# The Gell-Mann–Low and linked-cluster theorems, derived twice

## Conventions and the result

Set $\hbar=1$, so that rates are measured as energies. Let $H_0$ and $V$ be Hermitian, number-conserving operators for fermions in a finite set of orbitals. Take $H_0=\sum_p\eta_p a_p^\dagger a_p$, and let $\Phi$ be a normalised determinant of its orbitals, with $H_0\Phi=E_0\Phi$. Switch the perturbation at a rate $\epsilon>0$:

$$H(t)=H_0+\lambda e^{-\epsilon|t|}V,\qquad \lambda>0.$$

With $V(t)=e^{iH_0t}Ve^{-iH_0t}$, the interaction-picture evolution operator obeys $i\partial_t\mathcal U=\lambda e^{-\epsilon|t|}V(t)\,\mathcal U$ and $\mathcal U(t_0,t_0)=1$. Define

$$\chi=\mathcal U(0,-\infty)\Phi,\qquad D=\langle\Phi|\chi\rangle,\qquad \Psi_\epsilon=\chi/D. \tag{1}$$

Both $\chi$ and $D$ depend on $\lambda$ and $\epsilon$, and $\langle\Phi|\Psi_\epsilon\rangle=1$. Iterating the equation of motion gives the Dyson series, with $T$ the time-ordering symbol:

$$\chi=\sum_{n=0}^\infty\frac{(-i\lambda)^n}{n!}\int_{-\infty}^0\!dt_1\cdots\int_{-\infty}^0\!dt_n\,e^{\epsilon(t_1+\dots+t_n)}\,T[V(t_1)\cdots V(t_n)]\Phi. \tag{2}$$

Write $V$ in normal order with respect to $\Phi$ and apply Wick's theorem. Each term is a *diagram*, with a vertex for each $V$ and a line for each contraction. Uncontracted operators that survive on $\Phi$ create particles and holes; they are *open lines* running up to $t=0$. Orbital sums are unrestricted. A connected piece without open lines is a *vacuum component*, and a diagram with no vacuum component is *linked*.

Three statements are to be proved.

1. **Eigenstate.** The limit $\Psi=\lim_{\epsilon\to0}\Psi_\epsilon$ exists and satisfies $(H_0+\lambda V)\Psi=(E_0+\Delta E)\Psi$.
2. **Energy shift.** $\Delta E=\lim_{\epsilon\to0}i\epsilon\lambda\,\partial_\lambda\ln D$.
3. **Linked clusters.** $\ln D$ is the sum of the connected vacuum diagrams, and $\Psi_\epsilon$ is the sum of the linked diagrams. The divergent part of $\ln D$ is a phase, which cancels in $\chi/D$:

$$\ln D=-\frac{i\theta(\lambda)}{\epsilon}+O(1),\qquad \theta(\lambda)=\int_0^\lambda\frac{\Delta E(g)}{g}\,dg. \tag{3}$$

Here $\Delta E(g)$ is the shift at coupling $g$. Route A proves the statements order by order in $\lambda$. Route B takes the limit at fixed $\lambda$. Each route states its further premises where it needs them.

## The two-site Anderson model

An impurity orbital $d$ with repulsion $U>0$ is coupled to a bath orbital $c$ by a hybridisation $\kappa>0$:

$$H_0=-\kappa\sum_\sigma(d_\sigma^\dagger c_\sigma+c_\sigma^\dagger d_\sigma),\qquad V=U\left(n_{d\uparrow}-\tfrac12\right)\left(n_{d\downarrow}-\tfrac12\right).$$

Up to a constant, $H_0+\lambda V$ is the symmetric Anderson model with impurity level $-\lambda U/2$ and bath level zero. The orbitals $b=(d+c)/\sqrt2$ and $a=(d-c)/\sqrt2$ have energies $-\kappa$ and $+\kappa$. Take one electron of each spin. Let $\Phi$ have both in $b$, so that $E_0=-2\kappa$, and let $X$ have both in $a$.

> **Predict.** Which determinants can $V$ reach from $\Phi$?

With one electron of spin $\sigma$, $n_{d\sigma}-\tfrac12=\tfrac12(a_\sigma^\dagger b_\sigma+b_\sigma^\dagger a_\sigma)$. Thus $V$ moves both electrons at once: $V\Phi=vX$ and $VX=v\Phi$, with $v=U/4$. The evolution stays in the plane of $\Phi$ and $X$, where

$$H_0+gV-E_0=\begin{pmatrix}0&gv\\ gv&\Omega\end{pmatrix},\qquad \Omega=4\kappa. \tag{4}$$

## Route A: time integrals and diagram counting

### A1. Do the time integrals

The $n!$ time orderings in (2) contribute equally, so keep $t_1<\dots<t_n$ and drop $1/n!$. Introduce the intervals $s_k=t_{k+1}-t_k$, with $t_{n+1}=0$.

> **Predict.** How strongly does the switching damp the $k$th interval?

That interval lies between $t=0$ and each of the $k$ earliest vertices, so $\sum_jt_j=-\sum_k k s_k$ and the damping rate is $k\epsilon$. An intermediate state of excitation energy $\omega$ therefore contributes

$$-i\int_0^\infty e^{-(k\epsilon+i\omega)s}\,ds=\frac1{ik\epsilon-\omega}. \tag{5}$$

Writing $\chi=\sum_n\lambda^n\chi_n$ with $\chi_0=\Phi$, we obtain

$$\chi_n=(E_0-H_0+in\epsilon)^{-1}V\chi_{n-1}. \tag{6}$$

The inverse has norm at most $1/(n\epsilon)$. Hence $\|\chi_n\|\le(\|V\|/\epsilon)^n/n!$, and the series converges for every $\epsilon>0$.

Rearrange (6) as $(H_0-E_0)\chi_n+V\chi_{n-1}=in\epsilon\chi_n$, multiply by $\lambda^n$ and sum. Since $n\lambda^n=\lambda\partial_\lambda\lambda^n$,

$$(H_0+\lambda V-E_0)\chi=i\epsilon\lambda\,\partial_\lambda\chi.$$

Insert $\chi=D\Psi_\epsilon$ and divide by $D$:

$$\left(H_0+\lambda V-E_0-i\epsilon\lambda\,\partial_\lambda\ln D\right)\Psi_\epsilon=i\epsilon\lambda\,\partial_\lambda\Psi_\epsilon. \tag{7}$$

> **Predict.** Does the factor $\epsilon$ suffice to remove the right side of (7)?

It does not. Each return to $\Phi$ in (6) brings a factor $1/(in\epsilon)$, so $\chi_n$ has poles at $\epsilon=0$. We must show that $\Psi_\epsilon$ has none.

### A2. Factor out and exponentiate the vacuum diagrams

Return to (2), where the time integrals are independent. The orbital sums are independent too, and each vertex holds an even number of fermion operators, so components can be reordered without a sign. Apart from $1/n!$, the value of a diagram is thus the product of the values of its components.

Suppose $m$ of the $n$ labelled vertices lie in vacuum components and the rest form a linked diagram. The vertices can be chosen in $\binom nm$ ways, and

$$\frac1{n!}\binom nm=\frac1{m!}\,\frac1{(n-m)!}.$$

The sums over $m$ and $n-m$ separate, so $\chi$ is the sum of all vacuum diagrams times the sum of all linked diagrams. The linked diagram with no vertex is $\Phi$, and the others have open lines and are orthogonal to $\Phi$. Projection on $\Phi$ identifies the first factor as $D$. The second factor is therefore $\Psi_\epsilon$.

> **Predict.** What weight goes with $m$ vacuum components of the same size?

Let $\lambda^jL_j$ be the sum of connected vacuum diagrams with $j$ vertices, including their $1/j!$. The number of ways to divide $n$ labelled vertices into $m_j$ blocks of each size $j$ is $n!/\prod_j(j!)^{m_j}m_j!$, and each block contributes $j!\,\lambda^jL_j$. The weight left over is $1/m_j!$:

$$D=\sum_{m_1,m_2,\dots}\ \prod_j\frac{(\lambda^jL_j)^{m_j}}{m_j!}=\exp\Big(\sum_j\lambda^jL_j\Big). \tag{8}$$

### A3. Count the poles

Now assume that every orbital empty in $\Phi$ lies at least $\delta>0$ above every occupied one. Order the vertices of a diagram in time and cut it just after the $k$th vertex. By (5), the cut contributes $1/(ik\epsilon-\omega_k)$, where $\omega_k$ is the sum of the particle energies minus the sum of the hole energies of the lines crossing it.

Number conservation makes the crossing particle and hole lines equal in number. Hence $\omega_k\ge\delta$ if any line crosses, and $\omega_k=0$ if none does.

> **Predict.** How many empty cuts has a linked diagram? How many has a connected vacuum diagram?

If a cut is empty, the vertices before it have neither open lines nor lines to later vertices, so they form vacuum components. A linked diagram therefore has no empty cut. A connected vacuum diagram has one, after its last vertex. Each order contains finitely many diagrams, so each coefficient of $\Psi_\epsilon$ is regular at $\epsilon=0$, and

$$L_n=\frac{K_n(\epsilon)}{in\epsilon}, \tag{9}$$

with $K_n$ regular at $\epsilon=0$.

### A4. Take the limit

In each order of $\lambda$, $\Psi_\epsilon$ now has a limit and the right side of (7) vanishes. By (8) and (9),

$$i\epsilon\lambda\,\partial_\lambda\ln D=\sum_n\lambda^nK_n(\epsilon)\ \longrightarrow\ \sum_n\lambda^nK_n(0)\equiv\Delta E.$$

Equation (7) becomes the eigenvalue equation, proving statements 1 and 2. The coefficients of $\Delta E$ are real, because $\Delta E=\langle\Psi|H_0+\lambda V-E_0|\Psi\rangle/\langle\Psi|\Psi\rangle$ with a Hermitian operator.

The pole of $\ln D$ is $-(i/\epsilon)\sum_n\lambda^nK_n(0)/n$, which is (3) integrated term by term. It is a phase, and it belongs to the factor $D$ that A2 removed from $\chi$. This completes statement 3.

### A5. The diagrams of the Anderson model

For either spin, the contraction between different vertices is

$$M_{jk}=\langle\Phi|T\,d^\dagger(t_j)d(t_k)|\Phi\rangle=\tfrac12\,\mathrm{sgn}(t_j-t_k)\,e^{-i\kappa|t_j-t_k|}.$$

The subtracted halves in $V$ make $M_{jj}=0$. Wick's theorem gives $\det M$ for each spin, so the vacuum diagrams of order $n$ have the integrand $U^n(\det M)^2$. Odd orders vanish because $M$ is antisymmetric.

At second order the integrand is $v^2e^{-i\Omega s_1}$. At fourth order,

$$\det M=(M_{12}M_{34}-M_{13}M_{24}+M_{14}M_{23})^2.$$

For ordered times the last two products cancel, and the integrand is $v^4e^{-i\Omega(s_1+s_3)}$.

> **Predict.** What remains when the disconnected diagrams are subtracted?

There are three ways to split four vertices into two pairs. The pairing (12)(34) gives $v^4e^{-i\Omega(s_1+s_3)}$, and each of the other two gives $v^4e^{-i\Omega(s_1+2s_2+s_3)}$. The connected remainder is $-2v^4e^{-i\Omega(s_1+2s_2+s_3)}$, whose cuts have energies $\Omega$, $2\Omega$, $\Omega$ and $0$. Equations (5) and (9) give

$$K_2=\frac{v^2}{i\epsilon-\Omega},\qquad K_4=-\frac{v^4}{(i\epsilon-\Omega)^2(3i\epsilon-\Omega)},$$

$$\Delta E=-\frac{\lambda^2v^2}{\Omega}+\frac{\lambda^4v^4}{\Omega^3}+O(\lambda^6). \tag{10}$$

The recursion (6) gives the coefficients of $D=\sum_k\lambda^{2k}D_{2k}$ directly:

$$D_{2k}=\prod_{j=1}^k\frac{v^2}{2ij\epsilon\,[\,i(2j-1)\epsilon-\Omega\,]}. \tag{11}$$

The coefficient $D_4$ has a double pole, but $D_4-\tfrac12D_2^2=K_4/(4i\epsilon)$ has a simple one, as (8) and (9) require. In the ratio $\chi/D$, the third-order coefficient is

$$\chi_3-D_2\chi_1=vD_2\left(\frac1{3i\epsilon-\Omega}-\frac1{i\epsilon-\Omega}\right)X=-\frac{v^3\,X}{(i\epsilon-\Omega)^2(3i\epsilon-\Omega)}.$$

The pole of $D_2$ has cancelled, and the limit is $(v/\Omega)^3X$.

## Route B: an adiabatic estimate and replicas

### B1. Use the coupling as the clock

For $t\le0$, the state $\chi(t)=e^{-i(H_0-E_0)t}\,\mathcal U(t,-\infty)\Phi$ obeys $i\partial_t\chi=[H(t)-E_0]\chi$ and tends to $\Phi$ as $t\to-\infty$.

> **Predict.** What becomes of $\lambda$ if $g=\lambda e^{\epsilon t}$ replaces $t$?

Since $\partial_t=\epsilon g\,\partial_g$, it drops out of the equation. With $H_g=H_0+gV$ and a prime for $\partial_g$,

$$i\epsilon g\,\chi'=(H_g-E_0)\chi,\qquad \chi\to\Phi\ \text{ as }g\to0. \tag{12}$$

The norm of the difference of two solutions is constant, so the solution is unique. The state in (1) is this one function evaluated at $g=\lambda$.

Assume that for $0\le g\le\lambda$ the eigenvalue $E(g)$ of $H_g$ that starts at $E_0$ is nondegenerate. In a finite-dimensional space, $E(g)$ and its normalised eigenvector $\psi(g)$ can then be taken smooth. Fix the phase by $\psi(0)=\Phi$ and $\langle\psi|\psi'\rangle=0$. Assume also that the overlap $z(g)=\langle\Phi|\psi(g)\rangle$ does not vanish on this interval.

### B2. Build an approximate solution and bound its error

Put $\Delta E(g)=E(g)-E_0$ and define $\theta(g)$ by the integral in (3). The integral is real, and it converges because $\Delta E(g)=O(g)$. Try

$$\xi=e^{-i\theta/\epsilon}(\psi+\epsilon y),$$

with a vector $y(g)$ independent of $\epsilon$. Using $g\theta'=\Delta E$ and $H_g\psi=E\psi$,

$$i\epsilon g\,\xi'-(H_g-E_0)\xi=e^{-i\theta/\epsilon}\left\{\epsilon\left[ig\psi'-(H_g-E)y\right]+i\epsilon^2g\,y'\right\}.$$

> **Predict.** Can $y$ be chosen to remove the term of first order in $\epsilon$?

It can. The vector $\psi'$ is orthogonal to $\psi$, and nondegeneracy makes $H_g-E$ invertible on the orthogonal complement of $\psi$. Calling this inverse $R$, take

$$y=ig\,R\,\psi'. \tag{13}$$

This vector is smooth and vanishes at $g=0$. The error $r=\chi-\xi$ therefore starts at zero and obeys

$$r'=-\frac{i}{\epsilon g}(H_g-E_0)\,r-\epsilon\,e^{-i\theta/\epsilon}y'.$$

The first term leaves the norm unchanged, because $H_g$ is Hermitian. Thus $\|r\|$ grows at a rate of at most $\epsilon\|y'\|$. Integrating and adding the term $\epsilon y$ gives

$$\left\|\chi-e^{-i\theta(\lambda)/\epsilon}\psi(\lambda)\right\|\le C\epsilon,\qquad C=\|y(\lambda)\|+\int_0^\lambda\|y'\|\,dg. \tag{14}$$

### B3. Read off the state, the phase and the energy

Projecting (14) on $\Phi$ gives $D=e^{-i\theta/\epsilon}[z+O(\epsilon)]$, and the same estimate holds uniformly along the path. For small enough $\epsilon$, $D$ therefore has no zero on the path. Its logarithm, continued from $\ln1=0$, is

$$\ln D=-\frac{i\theta}{\epsilon}+\ln z+O(\epsilon).$$

This proves (3). The same phase multiplies $\chi$ and $D$, so

$$\Psi_\epsilon=\frac{\psi+O(\epsilon)}{z+O(\epsilon)}\ \longrightarrow\ \Psi=\frac{\psi(\lambda)}{z(\lambda)}.$$

The limit is an eigenvector of $H_\lambda$, which is statement 1.

> **Predict.** A bound on an error does not bound its derivative. How can $\partial_\lambda\ln D$ be found without differentiating the error?

Project (12) on $\Phi$ at $g=\lambda$ and divide by $D$:

$$\Delta E_\epsilon\equiv i\epsilon\lambda\,\partial_\lambda\ln D=\langle\Phi|H_\lambda-E_0|\Psi_\epsilon\rangle. \tag{15}$$

The right side contains no derivative. It tends to $\Delta E\,\langle\Phi|\Psi\rangle=\Delta E$, which is statement 2.

### B4. Identify the diagrams by copying the system

Take $N$ identical copies of the system, with no coupling between them. Their Hamiltonians are even in fermion operators and commute, so the evolution factorises and the vacuum amplitude is $D^N$.

> **Predict.** Apply Wick's theorem to all copies together. How does a diagram with $q$ vacuum components depend on $N$?

Contractions between different copies vanish, so all vertices of a component carry one copy label. Each component takes any of the $N$ labels independently, and the diagram has $N^q$ times its single-copy value.

At each order in $\lambda$, both the diagram sum and

$$D^N=1+N\ln D+\tfrac12N^2(\ln D)^2+\dots$$

are polynomials in $N$. They agree for all positive integers $N$, so their coefficients agree. The term linear in $N$ shows that $\ln D$ is the sum of the diagrams with $q=1$, the connected vacuum diagrams.

Next project copies $2,\dots,N$ on their reference determinants and leave copy 1 unprojected. The result is $\chi D^{N-1}=\Psi_\epsilon D^N$. Components with open lines must belong to copy 1, while each vacuum component again supplies a factor $N$. The term independent of $N$ shows that $\Psi_\epsilon$ is the sum of the linked diagrams. This completes statement 3.

### B5. The Anderson model at finite coupling

Define $S=\sqrt{\Omega^2+4g^2v^2}$ and $\tan2\varphi=2gv/\Omega$, with $0\le\varphi<\pi/4$. Diagonalising (4) gives

$$\Delta E=\frac{\Omega-S}{2},\qquad \psi=\cos\varphi\,\Phi-\sin\varphi\,X,\qquad z=\cos\varphi.$$

The gap in this plane is $S\ge\Omega$, and $z>1/\sqrt2$, so both premises of B1 hold at every coupling. Expanding $\Delta E$ reproduces (10). At $g=\lambda$,

$$\Psi=\Phi-\frac{2\lambda v}{\Omega+S}\,X,\qquad \theta=\frac12\left[\Omega-S+\Omega\ln\frac{\Omega+S}{2\Omega}\right].$$

The expression for $\theta$ vanishes at zero coupling and satisfies $g\theta'=\Delta E$, since $gS'=(S^2-\Omega^2)/S$.

With $\varphi'=v\Omega/S^2$, equation (13) gives $y=-if(\sin\varphi\,\Phi+\cos\varphi\,X)$, where $f=gv\Omega/S^3$. The constant in (14) follows from $\|y\|=f$ and $\|y'\|^2=f'^2+f^2\varphi'^2$.

## The two routes compared at finite switching rate

Take the assumed model parameters $\kappa$ = 0.5 eV and $U$ = 6 eV, and set $\lambda$ = 1. Route B gives $\Delta E$ = -0.8028 eV, $\theta$ = -0.4653 eV, $z$ = 0.8817 and $C$ = 0.202 eV⁻¹.

Route A supplies $D$ at any $\epsilon>0$ through (11), which can be written

$$D=\sum_{k=0}^\infty\frac{\Gamma(\nu)}{k!\,\Gamma(\nu+k)}\left(-\frac{\lambda^2v^2}{4\epsilon^2}\right)^k,\qquad \nu=\frac12+\frac{i\Omega}{2\epsilon}.$$

The operator $\lambda\partial_\lambda$ multiplies the $k$th term by $2k$, which gives $\Delta E_\epsilon$.

> **Predict.** As $\epsilon$ falls, which of the modulus of $D$, its phase and $\Delta E_\epsilon$ will settle?

| $\epsilon$ (eV) | $\lvert D\rvert$ | $-\theta/\epsilon$ (rad) | $\arg(De^{i\theta/\epsilon})$ (rad) | Re $\Delta E_\epsilon$ (eV) | Im $\Delta E_\epsilon$ (eV) |
|---|---|---|---|---|---|
| 0.8 | 0.8655 | 0.58 | 0.0021 | -0.8620 | -0.1041 |
| 0.2 | 0.8813 | 2.33 | 0.0001 | -0.8041 | -0.0247 |
| 0.1 | 0.8816 | 4.65 | 0 | -0.8031 | -0.0123 |

The modulus approaches $z$ and $\Delta E_\epsilon$ approaches the real shift $\Delta E$, while the phase grows as $-\theta/\epsilon$. Each row satisfies $|De^{i\theta/\epsilon}-z|\le C\epsilon$, as (14) requires.

## What each route assumes

Both routes use a finite set of orbitals, Hermitian $H_0$ and $V$, and exponential switching. The exponential form turns a time derivative into $\epsilon\lambda\,\partial_\lambda$, and so fixes the form of statement 2.

| Premise | Route A | Route B |
|---|---|---|
| Spectrum | Orbital gap $\delta>0$ at zero coupling | $E(g)$ nondegenerate for $0\le g\le\lambda$ |
| Overlap with $\Phi$ | No condition: $D$ starts at 1 and is invertible as a series | $z(g)\ne0$ along the path |
| One-body $H_0$, determinant $\Phi$ | Used for all three statements | Used for the diagrams of B4, and unused in B1–B3 |
| Meaning of the limit | $\epsilon\to0$ in each coefficient of a power series | $\epsilon\to0$ in norm at fixed $\lambda$ |

> **Predict.** Does the series that Route A gives for $\Delta E$ converge at the parameters used above?

It does not. With $\Phi$ nondegenerate and $\langle\Phi|\Psi\rangle=1$, the eigenvalue equation fixes each order uniquely, so the series is the Taylor series of $(\Omega-S)/2$. The branch points of $S$ at $\lambda=\pm i\Omega/(2v)$ give it the radius of convergence $8\kappa/U$ = 0.667, smaller than the chosen $\lambda$. Route B still proves the limit there, because its premises hold along the whole real path.

The energy shift $\Delta E$ is plotted against $\lambda$ for $\kappa$ = 0.5 eV and $U$ = 6 eV, with the closed form of Route B beside the series of Route A cut off after the second, fourth, sixth and eighth orders. The partial sums follow the closed form at weak coupling, but beyond $\lambda$ = 0.667 they fan out on alternate sides of it, and at $\lambda$ = 1 the eighth order is further off than the second. The shift itself passes smoothly through the radius of convergence.

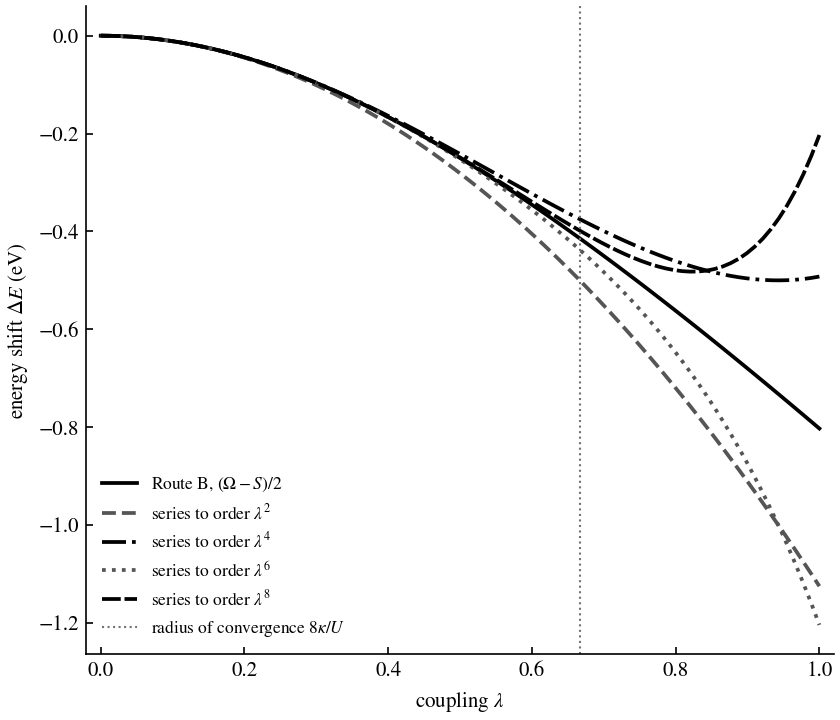

> **Predict.** What happens if $\kappa=0$, with the same $\Phi$?

Then $\Omega=0$, and the spectral premises of both routes fail. Equation (12) has the solution $\chi=\cos(\lambda v/\epsilon)\,\Phi-i\sin(\lambda v/\epsilon)\,X$, so

$$\Psi_\epsilon=\Phi-i\tan(\lambda v/\epsilon)\,X,$$

which has no limit as $\epsilon\to0$. The state $\chi$ is an equal superposition of the eigenvectors $(\Phi\pm X)/\sqrt2$ with two different divergent phases, $e^{\mp i\lambda v/\epsilon}$, and division by the single number $D$ cannot remove both.